# Reversal coefficient and the three Raman invariants: a normalisation error

The linear and circular polarisation ratios of a Raman band are to be turned into the ratio of its three tensor invariants. The attempt in Section 2 is **wrong**: it mixes two normalisations of the invariants. Sections 3 to 6 detect the error, locate it, mend it and give its size.

## 1. Premises and notation

- Electric-dipole scattering by independent, randomly oriented molecules. $\langle\dots\rangle$ is the uniform average over orientations; rotational structure is not resolved.
- The Raman tensor $\alpha$ is real and is not assumed symmetric. Indices $r,s$ run over the molecular axes $X,Y,Z$, and $i,j,k,l$ over the laboratory axes $x,y,z$.
- For a degenerate band, intensities and quadratic invariants are summed over the components.
- The unit polarisation vectors are $\mathbf e$ (incident) and $\mathbf e'$ (analysed). The dot product contains no complex conjugation.

With a common prefactor dropped, the intensity is

$$I=\big\langle\,|\mathbf e'^{*}\cdot\alpha\,\mathbf e|^2\,\big\rangle. \tag{1}$$

**Long's invariants.** The mean is $a=\tfrac13\operatorname{tr}\alpha$. With sums over the three pairs $r<s$,

$$\gamma^2=\tfrac12\sum_{r<s}(\alpha_{rr}-\alpha_{ss})^2+\tfrac34\sum_{r<s}(\alpha_{rs}+\alpha_{sr})^2,\qquad \delta^2=\tfrac34\sum_{r<s}(\alpha_{rs}-\alpha_{sr})^2. \tag{2}$$

**Placzek's invariants.** Split $\alpha$ into an isotropic, a symmetric traceless and an antisymmetric part:

$$\alpha^{(0)}=a\mathbf 1,\qquad \alpha^{(s)}=\tfrac12(\alpha+\alpha^{T})-a\mathbf 1,\qquad \alpha^{(a)}=\tfrac12(\alpha-\alpha^{T}).$$

$G^0$, $G^s$ and $G^a$ are the sums of the squares of the nine elements of these parts.

**Channels.** Light enters along $+z$ and is observed along $+z$ (forward) or $-z$ (backward).

- Linear: $\mathbf e=\hat{\mathbf x}$. The analyser $\hat{\mathbf x}$ gives $I_\parallel$ and the analyser $\hat{\mathbf y}$ gives $I_\perp$. The depolarisation ratio is $\rho=I_\perp/I_\parallel$.
- Circular: $\mathbf e=\mathbf e_+$, where $\mathbf e_\pm=(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$. The analysers $\mathbf e_\pm$ give $I_\pm$.

Helicity is the sense of rotation of the field about the wave's own direction of travel. The reversal coefficient $P$ is the intensity with reversed helicity divided by the intensity with preserved helicity. Equation (1) does not contain the direction of travel, whereas the helicity belonging to a given vector $\mathbf e_\pm$ changes sign with it. For nonzero $I_\pm$, therefore,

$$P(0)=\frac{I_-}{I_+},\qquad P(180^\circ)=\frac{I_+}{I_-}=\frac1{P(0)}. \tag{3}$$

**Setting.** The $\nu_5$ band of SF$_6$ is represented by a model: an octahedral molecule and a triply degenerate band of $T_{2g}$ symmetry are assumed. One component has $\alpha_{XY}=\alpha_{YX}=b$ and all other elements zero; the other two follow by cyclic permutation of the axes. The assumed amplitude $b\neq0$ cancels in every ratio. The given readings of the exercise are $P(0)$ = 6 and $\rho$ = 0.75. All results for this band are the model's.

**Problem.** Find $a^2:\gamma^2:\delta^2$ from the two readings.

## 2. The attempt (wrong)

Take the linear channels in Long's form:

$$I_\parallel=\frac{45a^2+4\gamma^2}{45},\qquad I_\perp=\frac{3\gamma^2+5\delta^2}{45}. \tag{W1}$$

Take the circular channel $I_+$ in the same form:

$$I_+=\frac{45a^2+\gamma^2+5\delta^2}{45}. \tag{W2}$$

Take the remaining channel in Placzek's form:

$$I_-=\frac{G^s}{5}. \tag{W3}$$

Argue that $G^s$ and $\gamma^2$ both measure the symmetric traceless part, and write one for the other:

$$I_-=\frac{\gamma^2}{5}=\frac{9\gamma^2}{45}. \tag{W4}$$

Divide by (W2):

$$P(0)=\frac{9\gamma^2}{45a^2+\gamma^2+5\delta^2}\qquad\text{(wrong)}. \tag{W5}$$

Put $u=45a^2/\gamma^2$ and $v=5\delta^2/\gamma^2$. The two readings then obey

$$\rho=\frac{3+v}{4+u},\qquad P(0)=\frac{9}{1+u+v},$$

with the solution

$$u=\frac{9/P(0)+2-4\rho}{1+\rho},\qquad v=\rho\,(4+u)-3. \tag{W6}$$

The readings give $u$ = 0.286 and $v$ = 0.214.

**Wrong answer:** $a^2/\gamma^2$ = 0.00635 and $\delta^2/\gamma^2$ = 0.0429. The band appears to contain both isotropic and antisymmetric scattering.

## 3. The symptom

Both ratios are positive and reproduce the readings through (W1) and (W5), so substituting back reveals nothing. Three checks that do not use these lines expose the error.

**The symmetry is violated.** Each model tensor is traceless and symmetric, so $a=\delta=0$. The attempt returns $a^2>0$ and $\delta^2>0$. Conversely, $a=\delta=0$ in (W5) gives $P(0)$ = 9, against the reading.

**A direct average sides with the reading.** Work in the molecular frame. Let $\mathbf n$ be the beam direction and $\mathbf p,\mathbf q,\mathbf n$ an orthonormal triad, so that $\mathbf e_+=(\mathbf p+i\mathbf q)/\sqrt2$. Completeness of the triad gives, for the components $e_r$ of $\mathbf e_+$,

$$|e_X|^2=\tfrac12(1-n_X^2),\qquad |e_Y|^2=\tfrac12(1-n_Y^2),\qquad 2\operatorname{Re}(e_X^*e_Y)=-n_Xn_Y.$$

For the $XY$ component of the band, the amplitude in (1) is $2b\,e_Xe_Y$ in the channel $I_-$ and $2b\operatorname{Re}(e_X^*e_Y)$ in the channel $I_+$. The averages over the sphere are $\langle n_X^2\rangle=\tfrac13$ and $\langle n_X^2n_Y^2\rangle=\tfrac1{15}$. Hence

$$I_-=b^2\big\langle(1-n_X^2)(1-n_Y^2)\big\rangle=\tfrac25b^2,\qquad I_+=b^2\langle n_X^2n_Y^2\rangle=\tfrac1{15}b^2. \tag{4}$$

The other two components contribute equally. Thus $P(0)=6$, obtained without any invariant.

**A sum rule fails.** Add (1) over two orthonormal analyser vectors that span the $xy$ plane. The sum is

$$\big\langle|(\alpha\mathbf e)_x|^2+|(\alpha\mathbf e)_y|^2\big\rangle=\sum_{j,l}e_je_l^*M_{jl},\qquad M_{jl}=\langle\alpha_{xj}\alpha_{xl}+\alpha_{yj}\alpha_{yl}\rangle.$$

$M$ is real, symmetric and unchanged by rotations about $z$, so its $xy$ block is a multiple of the unit matrix. The sum is therefore the same for linear and circular incident light:

$$I_\parallel+I_\perp=I_++I_-. \tag{5}$$

The attempt gives instead

$$45(I_\parallel+I_\perp)=45a^2+7\gamma^2+5\delta^2,\qquad 45(I_++I_-)=45a^2+10\gamma^2+5\delta^2.$$

The terms in $a^2$ and $\delta^2$ balance. The excess $3\gamma^2$ points to a wrong coefficient of $\gamma^2$.

## 4. The faulty line

The fault is in **(W4)**, which sets $G^s=\gamma^2$. For one model component, $G^s=2b^2$, whereas (2) gives $\gamma^2=3b^2$. Line (W3) then yields $\tfrac25b^2$, in agreement with (4); line (W4) yields $\tfrac35b^2$.

For a general tensor, use the identity

$$\sum_r(\alpha_{rr}-a)^2=\tfrac13\sum_{r<s}(\alpha_{rr}-\alpha_{ss})^2.$$

Each off-diagonal pair occurs twice in a sum over nine elements, so

$$G^s=\tfrac13\sum_{r<s}(\alpha_{rr}-\alpha_{ss})^2+\tfrac12\sum_{r<s}(\alpha_{rs}+\alpha_{sr})^2,\qquad G^a=\tfrac12\sum_{r<s}(\alpha_{rs}-\alpha_{sr})^2.$$

The isotropic part has three elements equal to $a$. Comparison with (2) gives the conversion:

$$G^0=3a^2,\qquad G^s=\tfrac23\gamma^2,\qquad G^a=\tfrac23\delta^2. \tag{6}$$

Line (W4) drops the factor $\tfrac23$ in one channel, while the other three channels are correctly normalised.

## 5. The mended derivation

### Orientational average

The average of $\alpha_{ij}\alpha_{kl}$ is an isotropic tensor of rank four. Such a tensor is a combination of three products of Kronecker symbols, which carry indices and are distinct from the invariant $\delta$:

$$\langle\alpha_{ij}\alpha_{kl}\rangle=A\,\delta_{ij}\delta_{kl}+B\,\delta_{ik}\delta_{jl}+C\,\delta_{il}\delta_{jk}. \tag{7}$$

Contract (7) with each product in turn. The contractions of the left side do not depend on orientation, and the three parts of $\alpha$ are mutually orthogonal:

$$\begin{pmatrix}9&3&3\\3&9&3\\3&3&9\end{pmatrix}
\begin{pmatrix}A\\B\\C\end{pmatrix}
=\begin{pmatrix}(\operatorname{tr}\alpha)^2\\ \operatorname{tr}(\alpha\alpha^T)\\ \operatorname{tr}(\alpha^2)\end{pmatrix}
=\begin{pmatrix}3G^0\\ G^0+G^s+G^a\\ G^0+G^s-G^a\end{pmatrix}.$$

The difference of the last two equations gives $B-C=G^a/3$. Half their sum, minus one third of the first, gives $B+C=G^s/5$. Solve, then convert with (6):

$$\begin{aligned}
A&=\frac{G^0}{3}-\frac{G^s}{15}=a^2-\frac{2\gamma^2}{45},\\
B&=\frac{G^s}{10}+\frac{G^a}{6}=\frac{\gamma^2}{15}+\frac{\delta^2}{9},\\
C&=\frac{G^s}{10}-\frac{G^a}{6}=\frac{\gamma^2}{15}-\frac{\delta^2}{9}.
\end{aligned}$$

In particular, $\langle\alpha_{xy}^2\rangle=B=\gamma^2/15+\delta^2/9$.

### The four channels

Insert (7) into (1):

$$I=A\,|\mathbf e'^{*}\cdot\mathbf e|^2+B+C\,|\mathbf e'\cdot\mathbf e|^2.$$

The circular vectors obey $\mathbf e_+\cdot\mathbf e_+=0$, $\mathbf e_-\cdot\mathbf e_+=1$ and $\mathbf e_\pm^*=\mathbf e_\mp$. This gives:

| Channel | From (7) | Long: $45I$ | Placzek: $30I$ |
|---|---|---|---|
| $I_\parallel$ | $A+B+C$ | $45a^2+4\gamma^2$ | $10G^0+4G^s$ |
| $I_\perp$ | $B$ | $3\gamma^2+5\delta^2$ | $3G^s+5G^a$ |
| $I_+$ | $A+B$ | $45a^2+\gamma^2+5\delta^2$ | $10G^0+G^s+5G^a$ |
| $I_-$ | $B+C$ | $6\gamma^2$ | $6G^s$ |

Lines (W1) to (W3) are confirmed. The linear pair and the circular pair each sum to $A+2B+C$, as (5) requires. The ratios are

$$\rho=\frac{3\gamma^2+5\delta^2}{45a^2+4\gamma^2}=\frac{3G^s+5G^a}{10G^0+4G^s}, \tag{8}$$

$$\boxed{P(0)=\frac{6\gamma^2}{45a^2+\gamma^2+5\delta^2}=\frac{6G^s}{10G^0+G^s+5G^a}=\frac1{P(180^\circ)}} \tag{9}$$

Equation (8) requires that $a$ and $\gamma$ are not both zero. The last equality in (9) requires $\gamma\neq0$.

### Separation of the invariants

Write $P$ for $P(0)$ and let $S=45a^2+7\gamma^2+5\delta^2$, which is 45 times either side of (5). The fractions of the total intensity in three of the channels are

$$\frac{P}{1+P}=\frac{6\gamma^2}{S},\qquad \frac{\rho}{1+\rho}=\frac{3\gamma^2+5\delta^2}{S},\qquad \frac1{1+\rho}=\frac{45a^2+4\gamma^2}{S}.$$

The first fixes $\gamma^2/S$. Eliminate it from the other two:

$$\frac{5\delta^2}{S}=\frac{\rho}{1+\rho}-\frac{P}{2(1+P)},\qquad \frac{45a^2}{S}=\frac1{1+\rho}-\frac{2P}{3(1+P)}.$$

Clear the denominators:

$$\boxed{a^2:\gamma^2:\delta^2=2\,(3+P-2\rho P)\;:\;45\,P(1+\rho)\;:\;27\,(2\rho-P+\rho P)} \tag{10}$$

One linear and one circular ratio thus fix the three invariants up to a common scale. Two consequences follow.

- The last entry of (10) vanishes when $P(1-\rho)=2\rho$. Hence $P(0)=2\rho/(1-\rho)$ holds if and only if $\delta=0$. For a symmetric tensor the circular ratio repeats the information in $\rho$; a departure from this relation measures $\delta^2$.
- The invariants are non-negative, so (9) gives $P(0)\le6$, with equality if and only if $a=\delta=0$. The value 9 allowed by (W5) exceeds this bound.

For the given readings the first and last entries of (10) vanish.

**Correct answer:** $a^2:\gamma^2:\delta^2=0:1:0$, as the $T_{2g}$ tensors require.

## 6. Size of the error

Summed over its three components, the model band has $\gamma^2=9b^2$ and $G^s=6b^2$. The first four rows below are predicted from the model tensors. The last three are inferred from the readings.

| Quantity | Attempt (wrong) | Mended |
|---|---|---|
| $I_-/b^2$ | 1.80 | 1.20 |
| $(I_++I_-)/(I_\parallel+I_\perp)$ | 1.43 | 1 |
| $P(0)$ | 9 | 6 |
| $P(180^\circ)$ | 0.111 | 0.167 |
| $a^2/\gamma^2$ | 0.00635 | 0 |
| $\delta^2/\gamma^2$ | 0.0429 | 0 |
| $(G^0+G^a)/(G^0+G^s+G^a)$, using (6) | 6.67% | 0 |

**Prediction.** The attempt makes $P(0)$ too large by 50% and $P(180^\circ)$ too small by 33%. The factor between (W5) and (9) is $\tfrac32$ for every tensor with $\gamma\neq0$.

**Inversion.** Solving (W5) is the same as putting $\tfrac23P$ in place of $P$ in (10). The attempt therefore treats the reading 6 as if it were 4.0. It assigns 6.67% of the squared norm of the tensor to parts that the model band lacks.

The linear reading cannot reject this result. By (8), $\rho=\tfrac34$ holds for every tensor with $\delta^2=\tfrac{27}{4}a^2$, and both the wrong and the correct answer satisfy that condition. The circular reading selects one point on this line, and (W5) selects the wrong one.

This selection by the circular reading is shown in the figure, where $P(0)$ from (9) and from (W5) is plotted against $a^2/\gamma^2$ along the line $\delta^2=\tfrac{27}{4}a^2$, on which $\rho=\tfrac34$ throughout. The mended curve meets the reading $P(0)$ = 6 at $a=\delta=0$, as the model tensors require. The curve of the attempt lies higher by the factor $\tfrac32$, so it starts at 9 and falls to the reading only at the spurious value $a^2/\gamma^2$ = 0.00635.

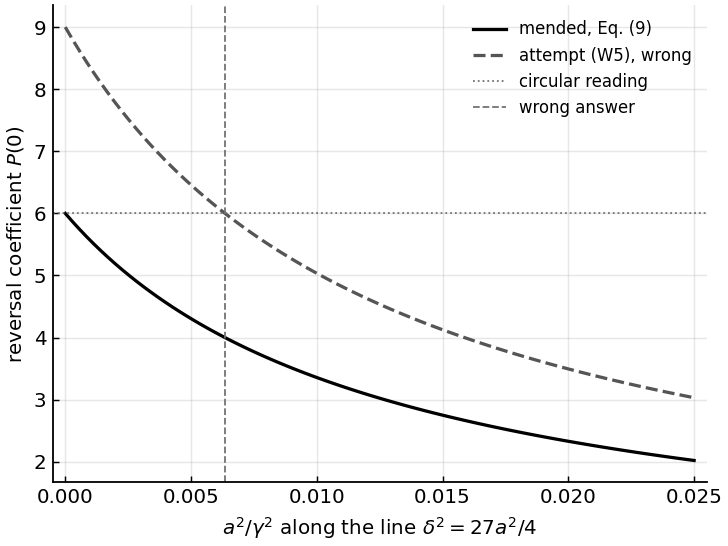

**Mixing in all channels at once.** Suppose $G^0,G^s,G^a$ are written for $a^2,\gamma^2,\delta^2$ throughout Long's forms of (8) and (9). By (6), the factor $\tfrac23$ then cancels between the symmetric and antisymmetric terms, and the isotropic term is overweighted by $3/\tfrac23=\tfrac92$. The model band has $a=0$, so it still gives $P(0)=6$ and cannot reveal this form of the error.

A tensor with $a\neq0$ and $\gamma\neq0$ does reveal it. For $\alpha=\operatorname{diag}(b,0,0)$, the invariants are $a^2=b^2/9$, $\gamma^2=b^2$ and $\delta=0$. Equation (9) gives $P(0)=1$, whereas the substitution gives 0.255.